**Student:** I want to apodise a Fourier infrared spectrum of water vapour in a process gas. In what sense can one window be the best?

**Lecturer:** Model one line as infinitely narrow, at wavenumber $\sigma_0$, with the complex interferogram $e^{-2\pi i\sigma_0\delta}$ recorded for path differences $|\delta|\le L$. Ask that the largest fraction of the squared line shape lie within $\pm\Delta$ of $\sigma_0$, and call the remainder leakage. Put $x=\delta/L$, $u=(\sigma-\sigma_0)/\Delta$ and $c=2\pi L\Delta>0$. A real window $w(x)$ gives a line shape proportional to the band-limited function

$$(Fw)(u)=\int_{-1}^{1}e^{icux}\,w(x)\,dx .$$

By Parseval's theorem the fraction in $|u|<1$ is $\langle w,Kw\rangle/\langle w,w\rangle$, where, with all operators acting on $(-1,1)$,

$$K=\frac{c}{2\pi}F^\dagger F,\qquad K(x,y)=\frac{\sin c(x-y)}{\pi(x-y)} .$$

The best window is the eigenfunction of $K$ with the largest eigenvalue.

**Student:** That is an integral equation. Give me something I can solve by hand.

**Lecturer:** Cut the interval into three equal cells and keep their midpoints $x_m=2m/3$, $m=-1,0,1$. Let $\theta=2c/3$, with $0<\theta<\pi$. The kernel times the cell width is

$$K_3=\frac1\pi\begin{pmatrix}\theta&\sin\theta&\tfrac12\sin2\theta\\ \sin\theta&\theta&\sin\theta\\ \tfrac12\sin2\theta&\sin\theta&\theta\end{pmatrix}.$$

Its Rayleigh quotient is the fraction of $|\sum_m w_me^{im\varphi}|^2$ lying in $|\varphi|<\theta$, out of one period $|\varphi|<\pi$.

**Student:** Why not two cells?

**Lecturer:** Reflection symmetry would fix the eigenvectors as $(1,\pm1)$, leaving no taper to find. With three, look for a tridiagonal matrix that commutes with $K_3$:

$$T=\begin{pmatrix}g&1&0\\1&0&1\\0&1&g\end{pmatrix},\qquad [K_3,T]=\frac{\sin\theta\,(\cos\theta-g)}{\pi}\begin{pmatrix}0&1&0\\-1&0&-1\\0&1&0\end{pmatrix}.$$

So choose $g=\cos\theta$. Then $T$ has the odd eigenvector $(1,0,-1)$, with eigenvalue $\cos\theta$, and the even eigenvectors $(t_\pm/2,\,1,\,t_\pm/2)$, with eigenvalues

$$t_\pm=\tfrac12\left(\cos\theta\pm\sqrt{\cos^2\theta+8}\right).$$

The three eigenvalues are distinct, so these vectors are eigenvectors of $K_3$ too. One row of $K_3$ applied to each gives the concentrations

$$\Lambda_0=\frac{\theta+t_+\sin\theta}{\pi},\qquad \Lambda_1=\frac{\theta-\cos\theta\sin\theta}{\pi},\qquad \Lambda_2=\frac{\theta+t_-\sin\theta}{\pi}.$$

They decrease in this order because $\sqrt{\cos^2\theta+8}>3|\cos\theta|$. Since $t_++t_-=\cos\theta$, they sum to $3\theta/\pi=2c/\pi$.

**Student:** How much does the taper gain?

**Lecturer:** Take $L$ = 2 cm and $\Delta$ = 0.25 cm⁻¹, so that $c=\pi$, $\theta=2\pi/3$ and $t_\pm=(-1\pm\sqrt{33})/4$. The best window has outer weights 0.593 relative to the centre and leaks 0.636%. Equal weights concentrate the fraction $(3\theta+4\sin\theta+\sin2\theta)/(3\pi)$ and leak 5.77%.

**Student:** But $T$ could be an accident of small matrices.

**Lecturer:** It is a difference form of

$$D=\frac{d}{dx}(1-x^2)\frac{d}{dx}-c^2x^2 .$$

Evaluate $1-x^2$ at the cell boundaries: it vanishes at $\pm1$ and couples neighbours with weight $(8/9)/(2/3)^2=2$. In the outer cells replace $c^2x^2=\theta^2$ by $2(1-\cos\theta)$, which agrees to second order in $\theta$. The resulting matrix is $2T-4\cdot\mathbf 1$.

For the continuum, note that

$$D_x\,e^{icxy}=\left[c^2x^2y^2-c^2(x^2+y^2)-2icxy\right]e^{icxy}$$

is symmetric in $x$ and $y$. Integrate by parts twice against a smooth function; the factor $1-y^2$ removes the boundary terms. Thus $D$ commutes with $F$. Being real, it commutes with $F^\dagger$, and hence with $K$.

**Student:** Commuting gives you eigenfunctions. It doesn't give you their concentrations.

**Lecturer:** Let $D\psi_n=-\chi_n\psi_n$, where the prolate spheroidal function $\psi_n$ is real, bounded and of unit norm on $(-1,1)$, with $n$ zeros and parity $(-1)^n$. Each $\chi_n$ is simple, because the second solution diverges logarithmically at $x=1$. Therefore $F\psi_n=\mu_n\psi_n$, and $K$ has the eigenvalues $\lambda_n=c|\mu_n|^2/(2\pi)$.

The function $(F\psi_n)(x)$ is entire, so it solves the same differential equation for $x>1$. Define the radial function $R^{(1)}_{0n}(c,x)$ as the solution regular at $x=1$ that behaves as $\sin(cx-n\pi/2)/(cx)$ at large $x$. One integration by parts shows that $F\psi_n$ behaves as $2i^n\psi_n(1)$ times this form, so

$$(F\psi_n)(x)=2i^n\psi_n(1)\,R^{(1)}_{0n}(c,x).$$

Setting $x=1$ gives $\mu_n=2i^nR^{(1)}_{0n}(c,1)$. The kernel is continuous and positive as an operator, so Mercer's theorem supplies the sum:

$$\boxed{\lambda_n=\frac{2c}{\pi}\left[R^{(1)}_{0n}(c,1)\right]^2,\qquad \sum_{n=0}^\infty\lambda_n=\int_{-1}^{1}K(x,x)\,dx=\frac{2c}{\pi}.}$$

By the Slepian–Pollak theorem the $\lambda_n$ decrease strictly with $n$, so the best window is $\psi_0$.

**Student:** I want to see those beside the three-cell values.

**Lecturer:** Expand $\psi_n=\sum_k a_k\sqrt{k+1/2}\,P_k$ and diagonalise $D$ among the first 30 Legendre polynomials. Since $(FP_k)(1)=2i^kj_k(c)$, with $j_k$ the spherical Bessel function,

$$R^{(1)}_{0n}(c,1)=\frac{\sum_k i^{k-n}a_k\sqrt{k+1/2}\;j_k(c)}{\sum_k a_k\sqrt{k+1/2}} .$$

The table is for $c=\pi$. Its 40-cell column comes from diagonalising the sampled kernel directly, without using $D$.

| $n$ | 3 cells | 40 cells | $\lambda_n$ |
|---|---|---|---|
| 0 | 0.9936 | 0.9811 | 0.9810 |
| 1 | 0.8045 | 0.7499 | 0.7496 |
| 2 | 0.2019 | 0.2434 | 0.2436 |
| all higher, summed | 0 | 0.0256 | 0.0257 |

Before rounding, each column sums to $2c/\pi=2$.

**Student:** Three cells concentrate better than your continuum optimum!

**Lecturer:** Their quotient counts leakage within one period, whereas $\lambda_0$ counts it along the whole axis. As $\theta\to\pi$ the band fills that period, and expanding the closed form gives

$$1-\Lambda_0\simeq\frac{2(\pi-\theta)^5}{135\pi}.$$

The model shares the commuting operator and the sum rule with the continuum, but its leakage vanishes as a power at the finite value $c=3\pi/2$.

**Student:** Then how does the continuum leakage vanish?

**Lecturer:** Use $\partial_cK(x,y)=\cos c(x-y)/\pi$ in the Hellmann–Feynman theorem:

$$\frac{d\lambda_n}{dc}=\frac{|(F\psi_n)(1)|^2}{\pi}=\frac{2\lambda_n}{c}\,\psi_n(1)^2 .$$

We need the window's end value. Hold $n$ fixed, let $c\to\infty$, put $s=\sqrt{1-x^2}$, and match three regions at leading order.

For $x$ of order $c^{-1/2}$ the equation is a harmonic oscillator's. So $\chi_n\simeq(2n+1)c$ and, with the Hermite polynomial $H_n$,

$$\psi_n\simeq\left(\frac c\pi\right)^{1/4}\frac{H_n(\sqrt c\,x)}{\sqrt{2^nn!}}\,e^{-cx^2/2}.$$

Between the centre and $x=1$, the terms of order $c^2$ and $c$ in the equation cancel for

$$\psi_n\simeq B\,\frac{x^ne^{cs}}{s^{1/2}(1+s)^{n+1/2}} .$$

Matching at small $x$, where $s\simeq1-x^2/2$ and $H_n(z)\simeq(2z)^n$, gives $B^2=2^{3n+1}c^{n+1/2}e^{-2c}/(\sqrt\pi\,n!)$.

Near $x=1$ the equation becomes $\psi_{ss}+\psi_s/s=c^2\psi$. Its regular solution is the modified Bessel function $\psi_n(1)I_0(cs)$, which approaches $\psi_n(1)e^{cs}/\sqrt{2\pi cs}$ for $cs\gg1$. Hence $\psi_n(1)^2=2\pi cB^2$.

The transform of the central Hermite function has width of order $c^{-1/2}$ in $u$, so $\lambda_n\to1$. Integrating $d\lambda_n/dc$ from $c$ to infinity then gives $1-\lambda_n\sim\psi_n(1)^2/c$, that is,

$$\boxed{1-\lambda_n\sim\frac{4\sqrt\pi\,8^n\,c^{\,n+1/2}\,e^{-2c}}{n!}.}$$

**Student:** My $c=\pi$ is hardly infinite.

**Lecturer:** Then lengthen the scan at fixed $\Delta$ and compare. Each ratio is the leakage from the Legendre expansion divided by the asymptotic formula.

| $L$ (cm) | $c$ | $1-\lambda_0$ | ratio | $1-\lambda_1$ | ratio |
|---|---|---|---|---|---|
| 2 | $\pi$ | 0.0190 | 0.808 | 0.250 | 0.425 |
| 4 | $2\pi$ | 5.72 × 10⁻⁵ | 0.924 | 0.00244 | 0.783 |
| 6 | $3\pi$ | 1.35 × 10⁻⁷ | 0.951 | 9.25 × 10⁻⁶ | 0.865 |

In these rows the formula overestimates the leakage, more so for $n=1$, and both ratios rise towards 1. Tripling the scan lowers the best window's leakage for the model line by a factor of 1.4 × 10⁵.

The plot below shows the leakage against $L$ at fixed $\Delta$ = 0.25 cm⁻¹, with the asymptotic formula as curves and the three scans from the Legendre expansion as points. On the logarithmic axis the curves are nearly straight, because the factor $e^{-2c}=e^{-4\pi L\Delta}$ dominates. The points approach them from below as the scan lengthens, and $\psi_0$ leaks less than $\psi_1$ throughout.

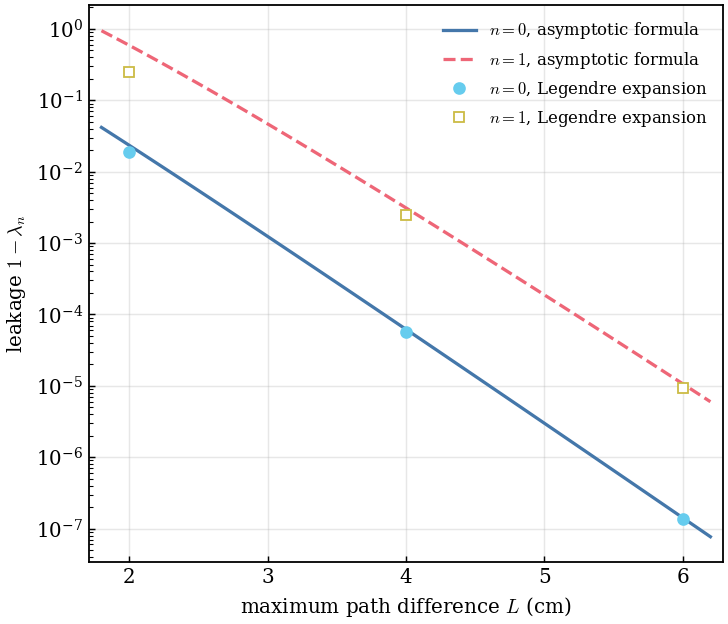

